Dear colleague,

The ²⁷Al Knight shift in SmAl₂ can be tied to the 4f spin by a model relation, K = K₀ + A⟨Sz⟩/B, with K₀ and A assumed constant and A nonzero. The 4f part of the shift then changes sign where ⟨Sz⟩ does, even though the 4f moment is finite there. Six states suffice to show this.

Conventions: the field B points along +z, b = μB·B > 0, and the spin g-factor is 2. The Zeeman energy is b(Lz + 2Sz) = b(Jz + Sz), and the moment is m = −μB⟨Jz + Sz⟩. Positive ⟨Sz⟩ thus means a spin moment opposed to the field. The ions are free and independent: no crystal field and no exchange between them. Thermal averages are taken to first order in b.

THE SIX-STATE MODEL

Take L = 1, S = 1/2 and the spin-orbit energy (2Δ/3)(L·S + 1). It puts the J = 1/2 doublet at 0 and the J = 3/2 quartet at Δ > 0.

The field conserves M, the eigenvalue of Jz. For M = +1/2 the basis states are (mL = 0, spin up) and (mL = 1, spin down). Their diagonal energies are 2Δ/3 + b and Δ/3, and the coupling is √2Δ/3. Hence

E∓ = b/2 + (Δ ∓ R)/2, with R = √(Δ² + 2bΔ/3 + b²).

The term b/2 in front comes from Jz, the rest from Sz and the spin-orbit energy. Differentiating with respect to the coefficient of Sz alone gives the spin of each state:

⟨Sz⟩∓ = ∓(b + Δ/3)/(2R).

For M = −1/2, replace b by −b in the energies, and in the spins replace b by −b and reverse the overall sign. The states M = ±3/2 have energies Δ ± 2b and spins ±1/2.

To first order in b:

• J = 1/2, M = ±1/2: energy ±b/3, spin ∓1/6 − 4b/(9Δ)
• J = 3/2, M = ±1/2: energy Δ ± 2b/3, spin ±1/6 + 4b/(9Δ)
• J = 3/2, M = ±3/2: energy Δ ± 2b, spin ±1/2

Boltzmann averaging, with x = Δ/kT, gives

⟨Sz⟩ = (b/Δ) · [x − 8 − e^(−x)(20x − 8)] / [18 + 36e^(−x)]
⟨Jz⟩ = −(b/kT) · [1 + 20e^(−x)] / [6 + 12e^(−x)]

If the quartet is unpopulated, the terms in e^(−x) drop out:

⟨Sz⟩ = b[1/(18kT) − 4/(9Δ)],

which vanishes at kT = Δ/8. The first term is the reorientation of the doublet; the second is the field-induced admixture of J = 3/2.

With the quartet populated, the zero obeys x − 8 = e^(−x)(20x − 8). At x = 8 the right side is the larger, while for large x the left side is, so a root lies above 8. It is x = 8.049.

NUMBERS

Let the splitting be Δ/k = 1500 K, an assumed value. The short formula puts the zero at 187.5 K, the full one at 186.4 K. In the full formula Δ⟨Sz⟩/b is 0.389 at 100 K and −0.198 at 300 K: the spin has reversed.

At the full zero m = −μB⟨Jz⟩, which is positive. In a field of 5 T it amounts to 0.00302 μB. Since ⟨Sz⟩ = 0 there, this moment is entirely orbital.

Does the moment vanish anywhere near the temperature at which the spin reverses? The plot shows Δ⟨Sz⟩/b and mΔ/(μB·b) from the full six-state formulas against temperature, with Δ/k held at 1500 K. The spin crosses zero at 186.4 K, while the moment stays positive over the whole range shown.

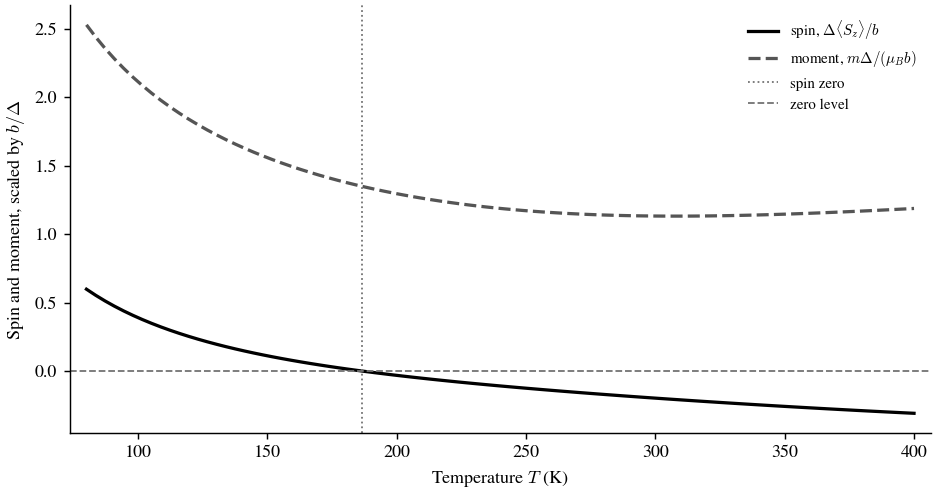

THE GENERAL STATEMENT

Let the ground multiplet have J = |L − S| > 0, with L and S nonzero, and let the next one, J + 1, lie Δ higher. Only the ground multiplet is populated. Within it the energies are gbM and the spins (g − 1)M, where

g − 1 = [J(J+1) + S(S+1) − L(L+1)] / [2J(J+1)].

The mean of M² is J(J+1)/3. Sz connects J to J and J ± 1, and J − 1 is absent. Completeness therefore fixes the mean squared matrix element of Sz between J and J + 1:

w = [S(S+1) − (g−1)²J(J+1)]/3.

First-order mixing changes the mean spin by −2bw/Δ, so

⟨Sz⟩ = −b[g(g−1)J(J+1)/(3kT) + 2w/Δ].

For the six-state model g = 2/3 and w = 2/9, which returns the short formula above.

For Sm³⁺, L = 5, S = 5/2 and J = 5/2 give g = 2/7 and w = 10/7. Then

⟨Sz⟩ = μB·B[25/(42kT) − 20/(7Δ)],

and the zero is at kT = 5Δ/24. With the same assumed Δ/k this is 312.5 K. Below it the spin moment opposes the field; above it the spin moment follows the field.

The admixture leaves ⟨Jz⟩ = −gbJ(J+1)/(3kT) = −5b/(6kT) unchanged to first order. At the zero the moment is therefore m = 4μB·b/Δ, or 0.00896 μB in 5 T. In this free-ion model, K at that temperature equals K₀ while the samarium moment is still there.